# Bruno relation between orbital moment anisotropy and anisotropy energy

**Statement.** Let $\xi>0$ be the spin–orbit parameter of a $3d$ ferromagnet with a filled majority band. To second order in $\xi$, the spin-conserving part of the energy obeys

$$E(\text{hard})-E(\text{easy})=\frac{\xi}{4\mu_B}\left[m_{\rm orb}(\text{easy})-m_{\rm orb}(\text{hard})\right].$$

If the majority band has holes, $m_{\rm orb}$ is replaced by $m^{\downarrow}_{\rm orb}-m^{\uparrow}_{\rm orb}$. Spin-flip transitions add a separate term. For a filled majority $d$ shell and a single spin-flip energy $\Delta_f$, its anisotropic part is $7\xi^2\langle T_n\rangle/(4\Delta_f)$, where $T_n$ is the magnetic dipole operator defined in Problem 4.

**Conventions and premises.**

- Angular momenta are in units of $\hbar$. The unit vector $\mathbf n$ is the direction of the majority spin, $\sigma=+1$ ($\uparrow$) denotes majority and $\sigma=-1$ ($\downarrow$) minority.
- Magnetic moments of electrons are opposite to their angular momenta, so the magnetization points along $-\mathbf n$. The orbital moment projected on the magnetization is $m_{\rm orb}(\mathbf n)=\mu_B\langle L_n\rangle$, with $L_n=\mathbf L\cdot\mathbf n$.
- The electrons are independent and move in a fixed potential. Without spin–orbit coupling each spin channel has real orbitals, the same for every $\mathbf n$. A finite energy separates occupied orbitals $o$ from empty orbitals $u$.
- The perturbation is $\xi\,\mathbf L\cdot\mathbf S$, where $\mathbf L$ is the sum of the angular momenta of the $d$ shells on the sites.

## Problem 1. Second-order energy

Define, for each spin channel,

$$G_\sigma(\mathbf n)=\sum_{o,u\in\sigma}\frac{|\langle u|L_n|o\rangle|^2}{\varepsilon_u-\varepsilon_o}\ \ge 0 .$$

Show that the first-order energy vanishes and that the second-order energy is

$$E(\mathbf n)=-\frac{\xi^2}{4}\left[G_\downarrow(\mathbf n)+G_\uparrow(\mathbf n)\right]+E_{\rm flip}(\mathbf n),$$

where $E_{\rm flip}$ collects the transitions that reverse a spin.

**Solution.** With $L_\pm$ and $S_\pm$ taken about the axis $\mathbf n$,

$$\mathbf L\cdot\mathbf S=L_nS_n+\tfrac12\left(L_+S_-+L_-S_+\right).$$

The first term conserves the spin, the other two reverse it. In position space $L_n$ is imaginary and Hermitian, so its expectation value in a real orbital is zero. The spin-flip terms have no diagonal elements. The first-order energy is therefore zero.

In second order a one-electron perturbation connects the ground determinant to determinants in which one electron has moved from $o$ to $u$. The excitation energy is $\varepsilon_u-\varepsilon_o$. Within channel $\sigma$, $S_n=\sigma/2$, and the matrix element is $(\sigma\xi/2)\langle u|L_n|o\rangle$. Its squared modulus carries $\xi^2/4$ for both signs of $\sigma$. Spin-conserving and spin-flip transitions lead to different determinants, so their contributions add without interference. This gives the stated sum.

## Problem 2. First-order orbital moment

Show that the orbital moments of the two channels are, to first order in $\xi$,

$$m^{\downarrow}_{\rm orb}=+\mu_B\,\xi\,G_\downarrow,\qquad m^{\uparrow}_{\rm orb}=-\mu_B\,\xi\,G_\uparrow .$$

**Solution.** Add a test term $\lambda_\sigma L_n$ that acts in channel $\sigma$. The spin-conserving matrix element becomes $(\sigma\xi/2+\lambda_\sigma)\langle u|L_n|o\rangle$, and the energy to second order in $\xi$ and $\lambda_\sigma$ together is

$$E=-\sum_\sigma\left(\frac{\sigma\xi}{2}+\lambda_\sigma\right)^2G_\sigma+E_{\rm flip}.$$

The test term conserves spin, so $E_{\rm flip}$ does not contain $\lambda_\sigma$ at this order. By the Hellmann–Feynman theorem,

$$\langle L_n\rangle_\sigma=\left.\frac{\partial E}{\partial\lambda_\sigma}\right|_{\lambda=0}=-\sigma\,\xi\,G_\sigma .$$

Multiplication by $\mu_B$ gives the two results. Since $G_\sigma\ge0$, the minority channel contributes an orbital moment parallel to the spin moment, and the majority channel one antiparallel to it.

## Problem 3. The Bruno relation

Show that the spin-conserving energy is

$$E_{\rm cons}(\mathbf n)=-\frac{\xi}{4\mu_B}\left[m^{\downarrow}_{\rm orb}(\mathbf n)-m^{\uparrow}_{\rm orb}(\mathbf n)\right],$$

and deduce the relation for a filled majority band.

**Solution.** Problem 2 gives $\xi G_\downarrow=m^\downarrow_{\rm orb}/\mu_B$ and $\xi G_\uparrow=-m^\uparrow_{\rm orb}/\mu_B$. Insert both into $-(\xi^2/4)(G_\downarrow+G_\uparrow)$. The energy adds the two positive sums, while the total moment subtracts them; hence the opposite sign of the majority moment.

A filled majority band has no empty orbital $u$, so $G_\uparrow=0$ and $m^\uparrow_{\rm orb}=0$. Then $m_{\rm orb}=m^\downarrow_{\rm orb}$ and

$$E_{\rm cons}(\mathbf n)=-\frac{\xi}{4\mu_B}\,m_{\rm orb}(\mathbf n).$$

The difference between two directions is the Bruno relation. With $\xi>0$, the direction of lower $E_{\rm cons}$ is the one with the larger orbital moment.

The factor $1/4$ has two sources. The minority spin gives $\langle\xi L_nS_n\rangle=-\xi\langle L_n\rangle/2$, and the second-order energy is half the expectation value of the perturbation in the first-order state.

## Problem 4. The spin-flip term

Let the one-electron space consist of the $d$ shells on the sites, with the majority shells filled and $n_h$ minority holes in total. Let all spin-flip transitions with a nonzero matrix element have the same energy $\Delta_f$. Define

$$\mathbf T=\sum_{\rm electrons}\left[\mathbf S-3\hat{\mathbf r}(\hat{\mathbf r}\cdot\mathbf S)\right],$$

where $\hat{\mathbf r}$ is the unit vector from the site to the electron, and evaluate $\langle T_n\rangle$ without spin–orbit coupling. Show that

$$E_{\rm flip}(\mathbf n)=-\frac{\xi^2}{4\Delta_f}\sum_u\langle u|6-L_n^2|u\rangle=-\frac{\xi^2n_h}{\Delta_f}+\frac{7\xi^2}{4\Delta_f}\langle T_n\rangle .$$

**Solution.** The possible flips lead from an occupied majority orbital to an empty minority orbital. Since $S_-|\uparrow\rangle=|\downarrow\rangle$, the matrix element is $(\xi/2)\langle u|L_+|o\rangle$. The filled majority orbitals form a complete set in the $d$ space, so

$$\sum_o|\langle u|L_+|o\rangle|^2=\langle u|L_+L_-|u\rangle=\langle u|\mathbf L^2-L_n^2+L_n|u\rangle .$$

Here $\mathbf L^2=6$ for $d$ orbitals, and $\langle u|L_n|u\rangle=0$ for a real orbital. Division by $\Delta_f$ and the sign of second-order theory give the first form.

For the second form, let $Q_n=1-3(\hat{\mathbf r}\cdot\mathbf n)^2$. Within a $d$ shell $Q_n$ is diagonal in the eigenstates $|m\rangle$ of $L_n$. The angular integrals for $|m|=0,1,2$ are $-4/7,\,-2/7,\,4/7$. Thus

$$Q_n=\tfrac27\left(L_n^2-2\right),\qquad L_n^2=2+\tfrac72Q_n .$$

An electron with spin $\sigma$ along $\mathbf n$ contributes $\sigma\langle Q_n\rangle/2$ to $\langle T_n\rangle$. The trace of $Q_n$ over a full shell is zero. The majority shells therefore contribute nothing, and the occupied minority orbitals contribute $+\frac12\sum_u\langle u|Q_n|u\rangle$. Hence

$$\sum_u\langle u|L_n^2|u\rangle=2n_h+7\langle T_n\rangle ,$$

and substitution gives the second form.

## Problem 5. A site model with $e_g$ holes

Consider independent sites with tetragonal axis $z$ and filled majority $d$ shells. Per site, a fraction $w_1$ has one minority hole in $x^2-y^2$, a fraction $w_2$ has one in $3z^2-r^2$, and the rest have none. At a hole site the empty minority orbital lies $\Delta$ above the three degenerate minority $t_{2g}$ orbitals, and the other $e_g$ orbital is filled and lies below the empty one. The majority orbitals lie $\Delta_{\rm ex}$ below their minority partners. Show that, per site,

$$\frac{m_{\rm orb}(z)}{\mu_B}=\frac{4\xi w_1}{\Delta},\qquad \frac{m_{\rm orb}(x)}{\mu_B}=\frac{\xi(w_1+3w_2)}{\Delta},$$

$$E(x)-E(z)=\frac{3\xi^2(w_1-w_2)}{4}\left(\frac1\Delta-\frac1{\Delta+\Delta_{\rm ex}}\right).$$

**Solution.** In eigenstates $|m\rangle$ of $L_z$, the hole orbitals are $(|2\rangle+|{-2}\rangle)/\sqrt2$ and $|0\rangle$. The angular momentum acts on them as follows.

| Hole orbital $u$ | $L_z u$ | $\langle L_z^2\rangle$ | $L_x u$ | $\langle L_x^2\rangle$ |
|---|---|---|---|---|
| $x^2-y^2$ | $\sqrt2(\lvert 2\rangle-\lvert{-2}\rangle)$ | 4 | $(\lvert 1\rangle+\lvert{-1}\rangle)/\sqrt2$ | 1 |
| $3z^2-r^2$ | 0 | 0 | $\sqrt{3/2}\,(\lvert 1\rangle+\lvert{-1}\rangle)$ | 3 |

The nonzero images are proportional to $xy$ and $yz$, which are $t_{2g}$ orbitals. The filled $e_g$ orbital is not reached. Every spin-conserving transition that contributes thus has energy $\Delta$, and $G_\downarrow=\langle u|L_n^2|u\rangle/\Delta$ for each hole. Weighting with $w_1$ and $w_2$ and using Problem 2 gives the moments. Their difference is $3\xi(w_1-w_2)/\Delta$, so the Bruno relation gives

$$E_{\rm cons}(x)-E_{\rm cons}(z)=\frac{3\xi^2(w_1-w_2)}{4\Delta}.$$

The spin-flip transitions also connect $e_g$ with $t_{2g}$, now at the single energy $\Delta_f=\Delta+\Delta_{\rm ex}$. Problem 4 therefore applies:

$$E_{\rm flip}(x)-E_{\rm flip}(z)=\frac{\xi^2}{4\Delta_f}\left[(w_1+3w_2)-4w_1\right]=-\frac{3\xi^2(w_1-w_2)}{4\Delta_f}.$$

The sum is the stated energy. For $w_1=w_2$ the moment and the energy are the same along $x$ and $z$. A fourfold rotation about $z$ leaves the quadratic form $\langle L_n^2\rangle$ unchanged, so all in-plane directions are equivalent to $x$ at this order.

## Problem 6. Tetragonal strain of Ni on Cu(001)

A Ni film on Cu(001) has equal in-plane strains $e_\parallel$ along its cubic axes and a free surface normal to $z$. Show that linear elasticity gives

$$e_{zz}=-\frac{2C_{12}}{C_{11}}\,e_\parallel,\qquad \frac ca=\frac{1+e_{zz}}{1+e_\parallel},$$

and evaluate both for an assumed in-plane strain of 2.5 %. Here $c/a$ is normalized to 1 for the unstrained cubic crystal.

**Solution.** Without shear, the elastic energy density is

$$U=\tfrac12C_{11}\left(2e_\parallel^2+e_{zz}^2\right)+C_{12}\left(e_\parallel^2+2e_\parallel e_{zz}\right).$$

The free surface requires $\partial U/\partial e_{zz}=C_{11}e_{zz}+2C_{12}e_\parallel=0$, which gives the normal strain. The ratio of the stretched edges gives $c/a$.

The film is given the bulk room-temperature constants $C_{11}=$ 248.1 GPa and $C_{12}=$ 154.9 GPa (compiled values, Blaschke). Then $e_{zz}=$ −3.12 % and $c/a=$ 0.9452. The film is stretched in its plane and compressed along its normal.

## Problem 7. Anisotropy energy of the strained film

Apply the site model to this film. Let the strain redistribute the holes according to $w_1-w_2=\kappa(1-c/a)$, with an assumed coupling $\kappa=$ 0.5. The other assumed parameters are $\xi=$ 0.1 eV, $\Delta=$ 2 eV, $\Delta_{\rm ex}=$ 0.5 eV and an atomic volume $V=$ 0.011 nm³. Find the orbital moments, the energy from the Bruno relation, the spin-flip correction and the easy axis, including the magnetostatic energy of the film.

**Result.** The easy axis of the model film is its normal. The Bruno relation gives $E_{\rm cons}(x)-E_{\rm cons}(z)=$ 0.103 meV per atom; with spin-flip transitions the difference is 0.0206 meV per atom.

**Solution.**

*Holes.* With filled majority shells and a spin $g$-factor of 2, the number of minority holes per atom equals the spin moment in Bohr magnetons. The compiled spin moment of fcc Ni, 0.57 $\mu_B$ per atom (Ekholm 2018), sets $w_1+w_2=$ 0.570. The strain of Problem 6 gives $w_1-w_2=$ 0.0274, so $w_1=$ 0.299 and $w_2=$ 0.271.

*Orbital moments.* Problem 5 gives

- along the normal: $m_{\rm orb}(z)=$ 0.0597 $\mu_B$ per atom,
- in the plane: $m_{\rm orb}(x)=$ 0.0556 $\mu_B$ per atom,
- difference: 0.00411 $\mu_B$ per atom.

*Bruno relation.* Multiplying the difference by $\xi/(4\mu_B)$ gives

$$E_{\rm cons}(x)-E_{\rm cons}(z)=\frac{\xi}{4\mu_B}\left[m_{\rm orb}(z)-m_{\rm orb}(x)\right],$$

which is 0.103 meV per atom. The larger orbital moment lies along the normal, and so does the lower spin-conserving energy.

*Spin-flip correction.* Its contribution to the same difference is −0.0823 meV per atom. By Problem 5 it cancels the fraction $\Delta/(\Delta+\Delta_{\rm ex})=$ 0.800 of the spin-conserving result. The remainder is 0.0206 meV per atom, still in favour of the normal.

*Magnetostatic energy.* Treat the film as an infinite, uniformly magnetized slab. Magnetization along the normal costs $\mu_0M^2/2$ per volume, and in-plane magnetization costs nothing. With $M=m/V$ and $m$ the sum of the spin moment and $m_{\rm orb}(z)$, the cost per atom is

$$E_{\rm ms}=\frac{\mu_0m^2}{2V},$$

or 0.0122 meV. This is less than the remaining spin–orbit anisotropy. The total difference $E(x)-E(z)-E_{\rm ms}$ is 0.00841 meV per atom and positive, so the normal is the easy axis.

*Consequence for reading orbital moments.* In this model the full spin–orbit anisotropy is the Bruno value times $\Delta_{\rm ex}/(\Delta+\Delta_{\rm ex})$. The factor tends to 1 for $\Delta_{\rm ex}\gg\Delta$. For the parameters used here it is 0.200, so a measured difference of orbital moments would yield the spin-conserving part of the energy, and the spin-flip part would have to be added. A negative $\kappa$ would reverse the sign of $w_1-w_2$ and place both the larger orbital moment and the lower spin–orbit energy in the film plane.

The plot below shows the Bruno value, the full spin–orbit anisotropy and the magnetostatic cost against $\Delta_{\rm ex}$, with $\Delta=$ 2 eV, $\xi=$ 0.1 eV and the strain and hole fractions of the model film held fixed. The full anisotropy approaches the Bruno value only when $\Delta_{\rm ex}$ is much larger than $\Delta$. It falls below the magnetostatic cost for $\Delta_{\rm ex}$ under 0.27 eV, where the easy axis turns into the plane although the Bruno value alone would still favour the normal.

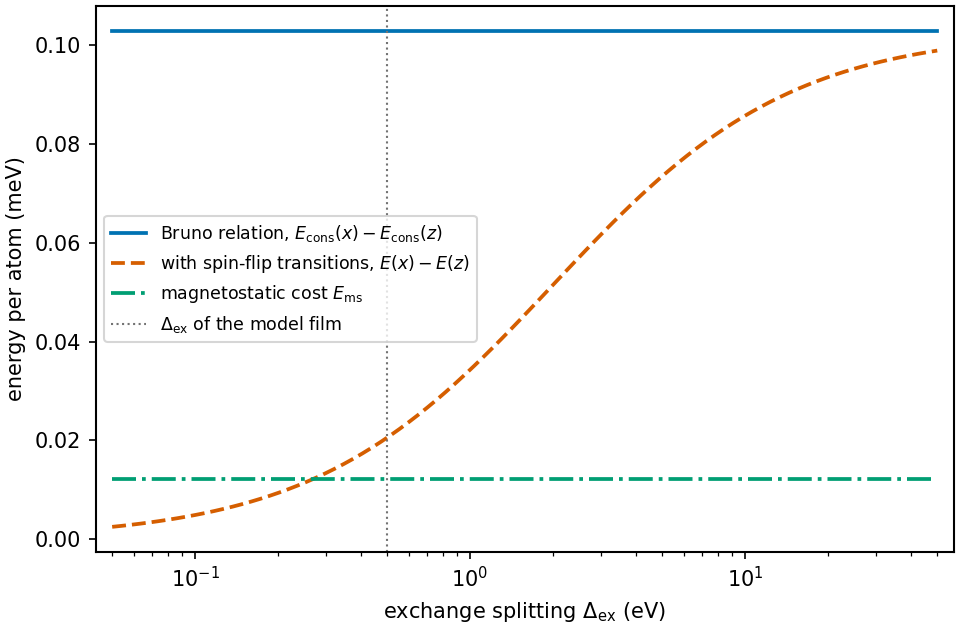

